# Steady growth of a parabolic plate or needle

Dear colleague,

Suppose you measure how fast a Widmanstätten ferrite plate lengthens into austenite. Carbon diffusion then ties the tip radius to that speed through one dimensionless equation. I derive it below for a plate and for a needle together, and then work through a ferrite plate.

## 1. Premises and conventions

Let $c$ be the number of carbon atoms per volume. The premises are these.

1. Carbon diffuses in austenite with a constant diffusivity $D$. There is no flow and no volume change on transformation.
2. The temperature is uniform. Austenite touching the ferrite has the same carbon concentration $c_\gamma$ at every point of the interface. Capillarity, interface kinetics and elastic stress are thereby left out of the model.
3. The ferrite has the uniform concentration $c_\alpha$, so no carbon diffuses inside it.
4. Far from the ferrite the austenite has concentration $c_0$, with $c_\alpha<c_0<c_\gamma$.
5. The interface moves along $+z$ at constant speed $V>0$ without changing shape.

The plate is taken as unbounded and uniform along $y$, so its problem lives in the $(x,z)$ plane. The needle is a body of revolution about the $z$ axis. I write $d=2$ for the plate and $d=3$ for the needle, and abbreviate

$$m=\frac{d-1}{2},$$

so that $m=1/2$ for the plate and $m=1$ for the needle.

The scaled excess carbon and the scaled supersaturation are

$$u=\frac{c-c_0}{c_\gamma-c_\alpha},\qquad \Delta=\frac{c_\gamma-c_0}{c_\gamma-c_\alpha}.$$

Hence $u=\Delta$ on the austenite side of the interface and $u\to0$ far away. Premise 4 gives $0<\Delta<1$.

With $R$ the radius of curvature at the tip, the Péclet number is defined as

$$P=\frac{VR}{2D}.$$

## 2. The equations to be solved

**Diffusion.** Let $z$ be measured in a frame that moves with the tip, $z=z_{\rm lab}-Vt$. A steady profile depends on time through this combination, so $\partial c/\partial t$ at a fixed laboratory point equals $-V\,\partial c/\partial z$. Fick's second law becomes

$$D\nabla^2u+V\frac{\partial u}{\partial z}=0 .\tag{1}$$

**Carbon balance at the interface.** Let $\mathbf n$ be the unit normal pointing into the austenite. The interface advances along $\mathbf n$ at speed $Vn_z$. In a time $dt$, each unit of area converts a volume $Vn_z\,dt$ from concentration $c_\gamma$ to $c_\alpha$ and releases $(c_\gamma-c_\alpha)Vn_z\,dt$ carbon atoms. By premise 3 these leave through the austenite, whose diffusion flux is $-D\,\partial c/\partial n$. Dividing by $(c_\gamma-c_\alpha)\,dt$ gives

$$Vn_z=-D\frac{\partial u}{\partial n}.\tag{2}$$

We need a shape and a function $u$ that satisfy (1), (2), $u=\Delta$ on the interface and $u\to0$ far away.

The same problem describes a crystal growing from its pure undercooled melt, if the solid is uniformly at the melting temperature $T_m$ and the melt far away is at $T_\infty$. Let $L$ be the latent heat per volume and $C$ the heat capacity per volume of the melt. Setting $u=C(T-T_\infty)/L$, $\Delta=C(T_m-T_\infty)/L$ and $D$ equal to the thermal diffusivity of the melt turns the heat equation and the latent-heat balance into (1) and (2). The isothermal paraboloid is therefore the case $d=3$ below.

## 3. Confocal parabolas

Put the origin on the axis, let $r$ be the distance from it, and define

$$\omega=r+z .$$

Let $\rho$ be the distance from the $z$ axis, which is $|x|$ for the plate. On a surface of constant $\omega$ we have $r=\omega-z$. Squaring and using $r^2=\rho^2+z^2$ gives

$$z=\frac{\omega}{2}-\frac{\rho^2}{2\omega}.\tag{3}$$

This is a parabola with its tip at $z=\omega/2$. Near its tip, a curve of tip radius $R$ has the form $z_{\rm tip}-\rho^2/(2R)$, so the tip radius of (3) is $\omega$ itself. I therefore try the interface $\omega=R$, with austenite at $\omega>R$ and ferrite at $\omega<R$.

Three derivatives are needed. Since $\nabla r=\mathbf r/r$ and $\nabla z=\hat{\mathbf z}$,

$$\frac{\partial\omega}{\partial z}=\frac zr+1=\frac{\omega}{r},$$

$$|\nabla\omega|^2=\left|\frac{\mathbf r}{r}+\hat{\mathbf z}\right|^2=2+\frac{2z}{r}=\frac{2\omega}{r},$$

$$\nabla^2\omega=\nabla^2r=\frac{d-1}{r}=\frac{2m}{r}.$$

In the austenite $r\ge\omega/2>R/2$, because $z\le r$. These expressions are therefore free of singularities there.

## 4. Solving for the carbon profile

Try $u=f(\omega)$, which is constant on the interface as premise 2 demands. The chain rule gives

$$\nabla^2u=f''|\nabla\omega|^2+f'\nabla^2\omega=\frac{2\omega f''+2mf'}{r},\qquad \frac{\partial u}{\partial z}=\frac{\omega f'}{r}.$$

Insert these into (1) and multiply by $r/(2D\omega)$:

$$f''+\left(\frac m\omega+\frac{V}{2D}\right)f'=0 .\tag{4}$$

The position $r$ has dropped out, so the trial form is consistent. Equation (4) is of first order in $f'$, and its solution is

$$f'(\omega)=f'(R)\left(\frac R\omega\right)^{m}e^{-V(\omega-R)/(2D)} .\tag{5}$$

The interface balance fixes $f'(R)$. The normal is $\mathbf n=\nabla\omega/|\nabla\omega|$, hence

$$n_z=\frac{\omega/r}{|\nabla\omega|},\qquad \frac{\partial u}{\partial n}=f'|\nabla\omega| .$$

Put these into (2), multiply by $|\nabla\omega|$ and set $\omega=R$:

$$V\frac Rr=-D f'(R)\frac{2R}{r}\quad\Longrightarrow\quad f'(R)=-\frac{V}{2D}.\tag{6}$$

Again $r$ cancels. One constant thus satisfies the carbon balance at every point of the interface, and this is why the parabola keeps its shape as it advances.

It remains to integrate (5) inward from $\omega=\infty$, where $f=0$. Along any straight ray from the origin at an angle $\theta\neq\pi$ to the $+z$ axis, $\omega=r(1+\cos\theta)$ grows without bound, so this condition expresses premise 4. With $s=V\omega/(2D)$, which equals $P$ at the interface,

$$u=f(\omega)=P^{m}e^{P}\int_{P\omega/R}^{\infty}s^{-m}e^{-s}\,ds .\tag{7}$$

## 5. The relation between supersaturation and Péclet number

Setting $\omega=R$ and $u=\Delta$ in (7) gives

$$\Delta=P^{m}e^{P}\int_P^\infty s^{-m}e^{-s}\,ds .\tag{8}$$

**Needle, $m=1$.** The integral is the exponential integral $E_1(P)=\int_P^\infty s^{-1}e^{-s}ds$, so

$$\boxed{\Delta=P\,e^{P}E_1(P)}\tag{9}$$

**Plate, $m=1/2$.** Substitute $s=q^2$, so that $s^{-1/2}ds=2\,dq$. With $\operatorname{erfc}(a)=(2/\sqrt\pi)\int_a^\infty e^{-q^2}dq$, the integral is $\sqrt\pi\,\operatorname{erfc}(\sqrt P)$, and

$$\boxed{\Delta=\sqrt{\pi P}\;e^{P}\operatorname{erfc}(\sqrt P)}\tag{10}$$

These are the Ivantsov relations for the paraboloid and the parabolic plate.

## 6. What the relations fix, and what they leave open

**One Péclet number for each supersaturation.** Put $s=P+t$ in (8):

$$\Delta=\int_0^\infty\left(1+\frac tP\right)^{-m}e^{-t}\,dt .\tag{11}$$

For every $t>0$ the integrand increases with $P$. It tends to $0$ as $P\to0$ and to $e^{-t}$ as $P\to\infty$, and it never exceeds $e^{-t}$, which is integrable. By dominated convergence $\Delta$ rises continuously and strictly from $0$ to $1$. Each $\Delta$ between $0$ and $1$ thus has one Péclet number, and $\Delta\ge1$ has none.

$P$ runs along the logarithmic horizontal axis of the figure, and the curves show $\Delta$ from (10) for the plate, with $m=1/2$ fixed, and from (9) for the needle, with $m=1$ fixed. Both rise steadily towards the line $\Delta=1$. The needle's curve lies below the plate's, so at the same supersaturation the needle has the larger Péclet number.

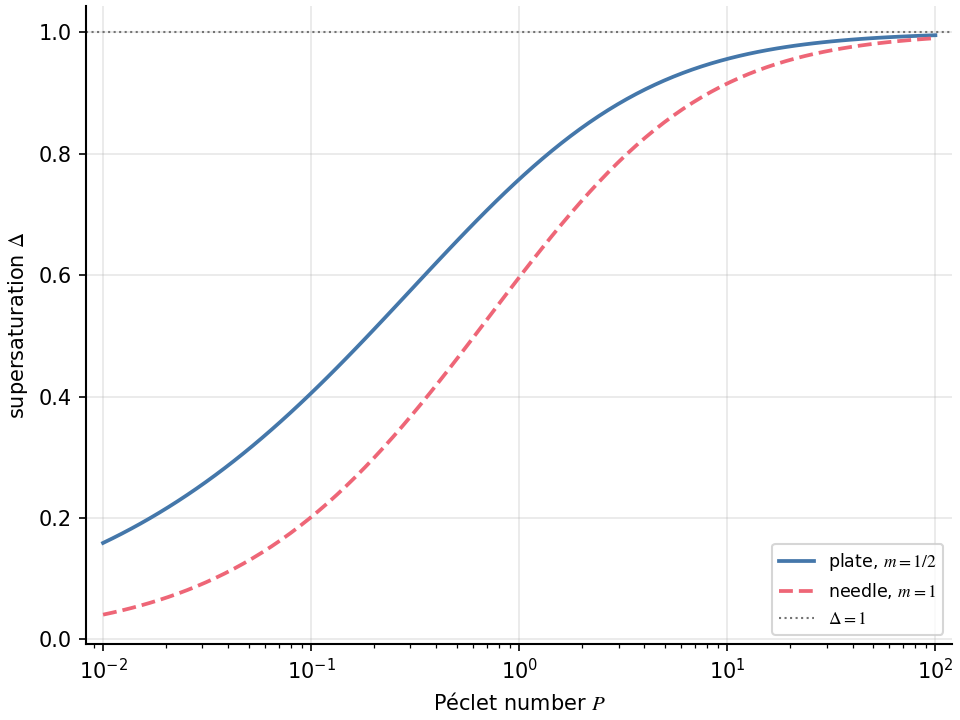

**Divergence as $\Delta\to1$.** For $a\ge0$, Taylor's theorem with the Lagrange remainder gives

$$1-ma\le(1+a)^{-m}\le1-ma+\tfrac12m(m+1)a^2 .$$

Set $a=t/P$, multiply by $e^{-t}$ and integrate, using $\int_0^\infty te^{-t}dt=1$ and $\int_0^\infty t^2e^{-t}dt=2$:

$$\frac mP-\frac{m(m+1)}{P^2}\le1-\Delta\le\frac mP .\tag{12}$$

As $\Delta\to1$, the monotonic relation sends $P$ to infinity, and (12) then gives $P(1-\Delta)\to m$. Therefore

$$P\simeq\frac{m}{1-\Delta}=m\,\frac{c_\gamma-c_\alpha}{c_0-c_\alpha}\qquad(\Delta\to1).$$

The Péclet number diverges when the alloy's carbon content approaches that of the ferrite. The right-hand inequality in (12) also gives the bound $P\le m/(1-\Delta)$ at any supersaturation in the range.

**Speed and radius are not fixed separately.** For given $\Delta$, the relation determines $P$ and hence the product

$$VR=2DP .\tag{13}$$

Replace $V$ by $\lambda V$ and $R$ by $R/\lambda$, with any $\lambda>0$. Then $P$ is unchanged, and (7) still satisfies every condition with the new $V$ and $R$. The premises thus admit a continuous family of tips, from blunt and slow to sharp and fast. A measurement of either $V$ or $R$ selects the member.

## 7. A carbon count for the plate

The local balance (2) implies a global one, which tests the algebra. Consider the region ahead of the plane $z=0$, in the frame of the tip. Material streams through this frame at speed $V$ towards $-z$. Count carbon in excess of $c_0$, in units of $c_\gamma-c_\alpha$. Its flux density towards $-z$ is $Vu+D\,\partial u/\partial z$ in austenite. In ferrite it is $V(c_\alpha-c_0)/(c_\gamma-c_\alpha)=-V(1-\Delta)$.

No excess enters from far ahead or from far to the sides, and the state is steady. The total through $z=0$ must therefore vanish. By (3) the ferrite occupies $|x|<R$ on this plane. In the austenite there, $\omega=r=|x|$ and $\partial\omega/\partial z=1$. For one half of the symmetric plate we should thus find

$$J\equiv\int_R^\infty\left(Vf+Df'\right)d\omega=VR(1-\Delta).\tag{14}$$

To verify this, note first that $\int_R^\infty f'\,d\omega=-\Delta$. Next, integrate by parts:

$$\int_R^\infty f\,d\omega=-R\Delta-\int_R^\infty\omega f'\,d\omega .$$

With (5), (6) and $s=V\omega/(2D)$, the last term is

$$-\int_R^\infty\omega f'\,d\omega=\frac{2D}{V}\sqrt P\,e^P\int_P^\infty\sqrt s\,e^{-s}\,ds .$$

One more integration by parts gives $\int_P^\infty\sqrt s\,e^{-s}ds=\sqrt P\,e^{-P}+\frac12\int_P^\infty s^{-1/2}e^{-s}ds$. By (8) the term becomes

$$\frac{2D}{V}\left(P+\frac\Delta2\right)=R+\frac{D\Delta}{V}.$$

Collecting everything,

$$J=V\left(-R\Delta+R+\frac{D\Delta}{V}\right)-D\Delta=VR(1-\Delta),$$

as required. The carbon missing from the ferrite is carried in the enriched austenite beside it.

## 8. Illustration: a Widmanstätten ferrite plate

Let $X$ denote the number of carbon atoms per iron atom. I assume the same number of iron atoms per volume in both phases, in line with premise 1. Then $c$ is proportional to $X$, and $\Delta$ may be computed from $X$ directly.

The parameters of this model plate are assumed round values:

| Quantity | Assumed value |
|---|---|
| $X_\gamma$, austenite at the interface | 4 percent |
| $X_0$, austenite far away | 1.5 percent |
| $X_\alpha$, ferrite | 0.1 percent |
| $D$, carbon in austenite | 2 × 10⁻¹² m²/s |

As a made-up reading, let the plate lengthen at $V=$ 10⁻⁵ m/s.

**Supersaturation.** From the definition,

$$\Delta=\frac{X_\gamma-X_0}{X_\gamma-X_\alpha},$$

which gives $\Delta=$ 0.641.

**Péclet number.** Solving the plate relation (10) numerically for this $\Delta$ gives $P=$ 0.455. This respects the bound $P\le1/[2(1-\Delta)]$, which here equals 1.39.

**Product and radius.** Equation (13) gives $VR=$ 1.82 × 10⁻¹² m²/s. Dividing by the reading of $V$ gives a tip radius $R=$ 182 nm. Had you read twice the speed at the same compositions and diffusivity, the radius would be half as large.

**Plate thickness.** Let $\ell$ be the distance behind the tip. Setting $z=R/2-\ell$ and $\omega=R$ in (3) gives $x^2=2R\ell$, so the full thickness is $2\sqrt{2R\ell}$. At $\ell=$ 2000 nm the model plate is 1710 nm thick.

**Carbon ahead of the tip.** On the axis ahead of the tip $r=z$, so $\omega=2z$. The point one tip radius ahead has $z=3R/2$ and $\omega=3R$. For the plate, (7) then gives

$$X=X_0+(X_\gamma-X_\alpha)\sqrt{\pi P}\,e^P\operatorname{erfc}(\sqrt{3P}),$$

which is 2.22 percent. This lies between the far-field value and the interface value. With the assumed compositions and diffusivity, your one reading of the speed has thus fixed the tip radius, the plate's profile and the carbon field around it.